# Néel pair model: surface anisotropy and magnetoelastic constants

## 1. Premises and conventions

- Uniform magnetisation along the unit vector $\mathbf m$, with components $m_x,m_y,m_z$ on the cubic axes.
- Each nearest-neighbour pair, counted once, has the energy
$$w=l(r)\left(\cos^2\varphi-\tfrac13\right)=l(r)\left[(\mathbf m\cdot\mathbf u)^2-\tfrac13\right],$$
with $r$ the bond length and $\mathbf u$ the unit vector along the bond. Other pairs contribute nothing.
- $l$ and $l'=dl/dr$ without argument are taken at the unstrained bond length. Surface atoms keep their bulk positions and the bulk value of $l$.
- $a$: cubic lattice parameter. $N$: atoms per volume. $z$: number of nearest neighbours.
- Strain $\varepsilon_{ij}$ is a symmetric tensor, and $\gamma_{ij}=2\varepsilon_{ij}$ for $i\neq j$. The magnetoelastic constants are defined by
$$E_{me}=B_1\sum_i\varepsilon_{ii}\left(m_i^2-\tfrac13\right)+B_2\sum_{i<j}\gamma_{ij}m_im_j .$$

**Unstrained bulk.** Cubic symmetry gives $\sum_{\text{all }z}u_iu_j=(z/3)\delta_{ij}$. Hence $\sum(\mathbf m\cdot\mathbf u)^2=z/3$, and the pair energies of an atom sum to zero for every $\mathbf m$.

## 2. Surface anisotropy

Each atom owns half of each of its bonds. A surface atom therefore has the bulk sum, which is zero, minus half the energy of its missing bonds. With area $A$ per surface atom,
$$E_s=-\frac{l}{2A}\sum_{\text{missing}}\left[(\mathbf m\cdot\mathbf u)^2-\tfrac13\right].$$
$A$ is the volume per atom divided by the layer spacing. On the four faces below, a missing bond reaches one layer up, so one surface layer loses bonds. Let $\theta$ be the angle between $\mathbf m$ and the surface normal.

**fcc(001).** Missing: $(\pm1,0,1)/\sqrt2$ and $(0,\pm1,1)/\sqrt2$. The squares sum to $m_x^2+m_y^2+2m_z^2=1+\cos^2\theta$. With $A=(a^3/4)/(a/2)=a^2/2$,
$$E_s=-\frac{l}{a^2}\left(\cos^2\theta-\tfrac13\right).$$

**fcc(111).** Missing: three bonds, each with squared normal component $2/3$. By threefold symmetry the remaining $1/3$ is shared equally between the two in-plane directions. The squares sum to
$$3\left(\tfrac23\cos^2\theta+\tfrac16\sin^2\theta\right)=\tfrac12+\tfrac32\cos^2\theta .$$
With $A=(a^3/4)/(a/\sqrt3)=\sqrt3a^2/4$,
$$E_s=-\frac{\sqrt3\,l}{a^2}\left(\cos^2\theta-\tfrac13\right).$$

**bcc(001).** Missing: $(\pm1,\pm1,1)/\sqrt3$. Cross terms cancel and the squares sum to $4/3$, so $E_s=0$.

**bcc(110).** Missing: $(1,1,\pm1)/\sqrt3$. Write $m_n=(m_x+m_y)/\sqrt2$ along the normal $[110]$ and $m_p=(m_x-m_y)/\sqrt2$ along $[1\bar10]$. The squares sum to
$$\tfrac23\left[(m_x+m_y)^2+m_z^2\right]=\tfrac23\left(2m_n^2+m_z^2\right).$$
Subtract $2/3$ and use $m_n^2+m_p^2+m_z^2=1$: the bracket sum is $\tfrac23(m_n^2-m_p^2)$. With $A=(a^3/2)/(a/\sqrt2)=a^2/\sqrt2$,
$$E_s=-\frac{\sqrt2\,l}{3a^2}\left(m_n^2-m_p^2\right).$$
For in-plane $\mathbf m$ this is $+\sqrt2\,l\,m_p^2/(3a^2)$: a surface anisotropy within the plane. Negative $l$ favours $[1\bar10]$, positive $l$ favours $[001]$.

## 3. Magnetoelastic constants

Strain takes the bond $r\mathbf u$ to $r(\mathbf u+\varepsilon\mathbf u)$. Let $\eta=\mathbf u\cdot\varepsilon\mathbf u$. To first order,
$$\delta r=r\eta,\qquad \delta\mathbf u=\varepsilon\mathbf u-\eta\,\mathbf u,$$
$$\delta w=rl'\eta\left[(\mathbf m\cdot\mathbf u)^2-\tfrac13\right]+2l\left[(\mathbf m\cdot\mathbf u)(\mathbf m\cdot\varepsilon\mathbf u)-\eta(\mathbf m\cdot\mathbf u)^2\right].$$
The energy density is $N\sum\delta w$, summed over $z/2$ bonds, one from each pair $\pm\mathbf u$. The unstrained sum vanishes, so the change of volume adds nothing at first order.

Define, over these $z/2$ bonds,
$$P=\sum u_x^4,\qquad Q=\sum u_x^2u_y^2,\qquad \sum u_iu_j=\frac z6\delta_{ij}.$$
Since $\sum u_x^2(u_x^2+u_y^2+u_z^2)=z/6$, we have $P+2Q=z/6$. In both lattices, fourth-order sums with an odd power of any component vanish. The three sums needed are
$$\sum\eta=\frac z6\,\mathrm{tr}\,\varepsilon,$$
$$\sum(\mathbf m\cdot\mathbf u)(\mathbf m\cdot\varepsilon\mathbf u)=\frac z6\Big(\sum_i\varepsilon_{ii}m_i^2+\sum_{i<j}\gamma_{ij}m_im_j\Big),$$
$$\sum\eta(\mathbf m\cdot\mathbf u)^2=(P-Q)\sum_i\varepsilon_{ii}m_i^2+Q\,\mathrm{tr}\,\varepsilon+2Q\sum_{i<j}\gamma_{ij}m_im_j .$$
The last line uses $\sum_{i\ne j}\varepsilon_{ii}m_j^2=\mathrm{tr}\,\varepsilon-\sum_i\varepsilon_{ii}m_i^2$. Collecting coefficients,
$$B_1=N\left[(rl'-2l)(P-Q)+\frac{zl}{3}\right],\qquad B_2=N\left[2Q(rl'-2l)+\frac{zl}{3}\right].$$
The terms in $\mathrm{tr}\,\varepsilon$ are $N[rl'(Q-z/18)-2lQ]$. With $z/6=P+2Q$ this equals $-B_1/3$, as the definition of $E_{me}$ requires.

| lattice | $z$ | $P$ | $Q$ | $B_1$ | $B_2$ |
|---|---|---|---|---|---|
| fcc | 12 | $1$ | $1/2$ | $N(3l+rl'/2)$ | $N(2l+rl')$ |
| bcc | 8 | $4/9$ | $4/9$ | $8Nl/3$ | $(8N/9)(l+rl')$ |

In bcc $P=Q$, so $l'$ drops out of $B_1$.

## 4. Strained bcc(110) film on a substrate

**Strain.** Let the substrate impose the same in-plane strain $e$ along $[001]$ and $[1\bar10]$, and let the normal strain be $e+\Delta$. Reflections that reverse $[001]$ or $[1\bar10]$ leave the film unchanged, so the elastic minimum has no shear between normal and plane. On cubic axes,
$$\varepsilon_{xx}=\varepsilon_{yy}=e+\tfrac{\Delta}{2},\qquad\varepsilon_{zz}=e,\qquad\gamma_{xy}=\Delta .$$
The elastic energy density is
$$U=\tfrac12C_{11}\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+\tfrac12C_{44}\gamma_{xy}^2 .$$
Take $\Delta$ from the minimum of $U$ alone, which is its value at zeroth order in the magnetoelastic constants:
$$C_{11}\left(e+\tfrac{\Delta}{2}\right)+C_{12}\left(2e+\tfrac{\Delta}{2}\right)+C_{44}\Delta=0,$$
$$\Delta=-\frac{2(C_{11}+2C_{12})}{C_{11}+C_{12}+2C_{44}}\,e .$$

**Volume term.** For in-plane $\mathbf m$, $m_x^2+m_y^2=m_p^2$ and $m_xm_y=-m_p^2/2$. Up to a constant, $E_{me}=K_{me}m_p^2$ with
$$K_{me}=\frac{\Delta}{2}(B_1-B_2)=\frac{4N\Delta}{9}(2l-rl').$$

**Two faces.** The free face gives $\sqrt2\,l/(3a^2)$. At the other face, let substrate atoms sit on continued bcc sites. Each bond across the interface has pair energy $l_W[(\mathbf m\cdot\mathbf u)^2-1/3]$, counted in full. It replaces half a film bond, so $-l/2$ in the surface sum becomes $l_W-l/2$, and this face gives $\sqrt2(l-2l_W)/(3a^2)$. Together, at zeroth order in strain,
$$K_s=\frac{2\sqrt2}{3a^2}(l-l_W).$$

**Balance.** For thickness $t$, the in-plane energy per area is $(K_{me}t+K_s)m_p^2$. Its sign selects $[1\bar10]$ (negative) or $[001]$ (positive). If $K_s$ and $K_{me}$ have opposite signs, the axis switches at $t_c=-K_s/K_{me}$. With $N=2/a^3$,
$$t_c=-\frac{3\sqrt2\,a}{4\Delta}\,\frac{l-l_W}{2l-rl'} .$$

## 5. Numerical illustration: Fe(110) on W

Compiled elastic constants of bcc Fe at 300 K (listed by Sha 2006): $C_{11}=$ 232.2 GPa, $C_{12}=$ 135.6 GPa, $C_{44}=$ 117 GPa.

Assumed model parameters: $a=$ 0.29 nm, $e=$ 0.01, $l=$ −0.3 meV, $rl'=$ 1.0 meV, and $l_W=$ −0.1 meV for the Fe–W bond. The magnetisation is held in the plane.

1. Strain: $\Delta=$ −0.0167. The stretched film contracts along its normal.
2. Magnetoelastic constants: $B_1=$ −1.05 × 10⁷ J/m³ and $B_2=$ 8.18 × 10⁶ J/m³.
3. Volume term: $K_{me}=$ 1.56 × 10⁵ J/m³, favouring $[001]$.
4. Both faces: $K_s=$ −3.59 × 10⁻⁴ J/m², favouring $[1\bar10]$.
5. Switching thickness: $t_c=$ 2.30 nm, or 11.2 layer spacings $a/\sqrt2$.

In this model the easy in-plane axis is $[1\bar10]$ below $t_c$ and $[001]$ above it.

How does the switching thickness depend on the substrate strain and on the interface bond? The plot shows $t_c$ against $e$ for three values of $l_W$, with $a=$ 0.29 nm, $l=$ −0.3 meV, $rl'=$ 1.0 meV and the elastic constants of Fe held fixed; the easy axis is $[1\bar10]$ below each curve and $[001]$ above it. The thickness falls as $1/e$, and at a given strain it is smaller the closer $l_W$ lies to $l$.

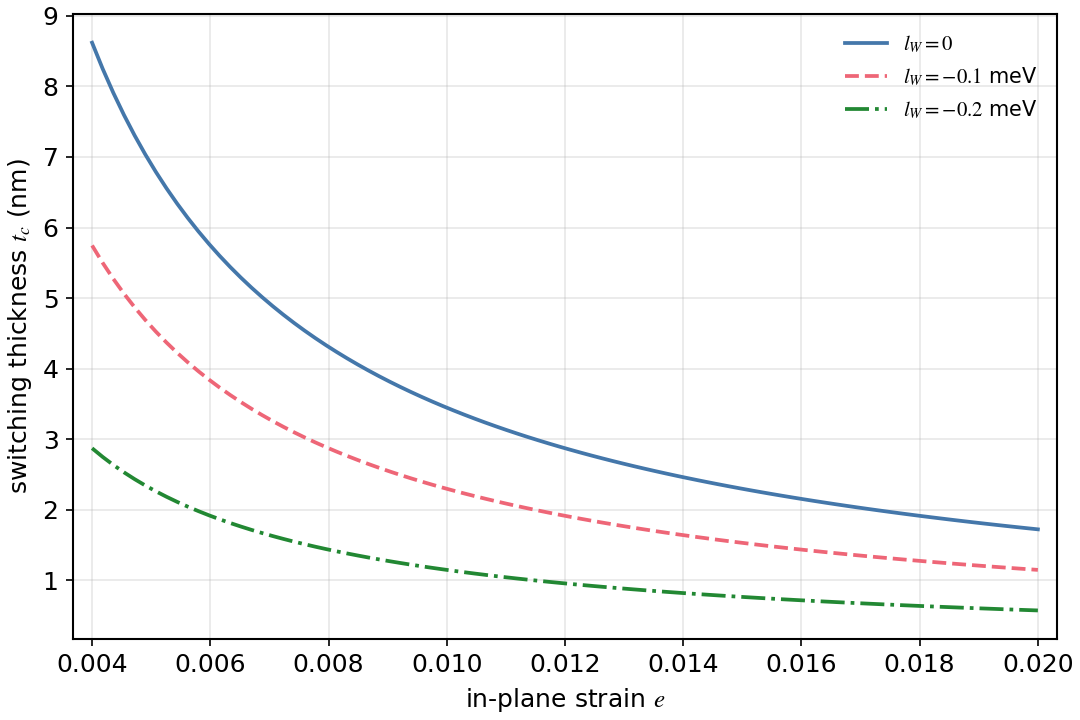

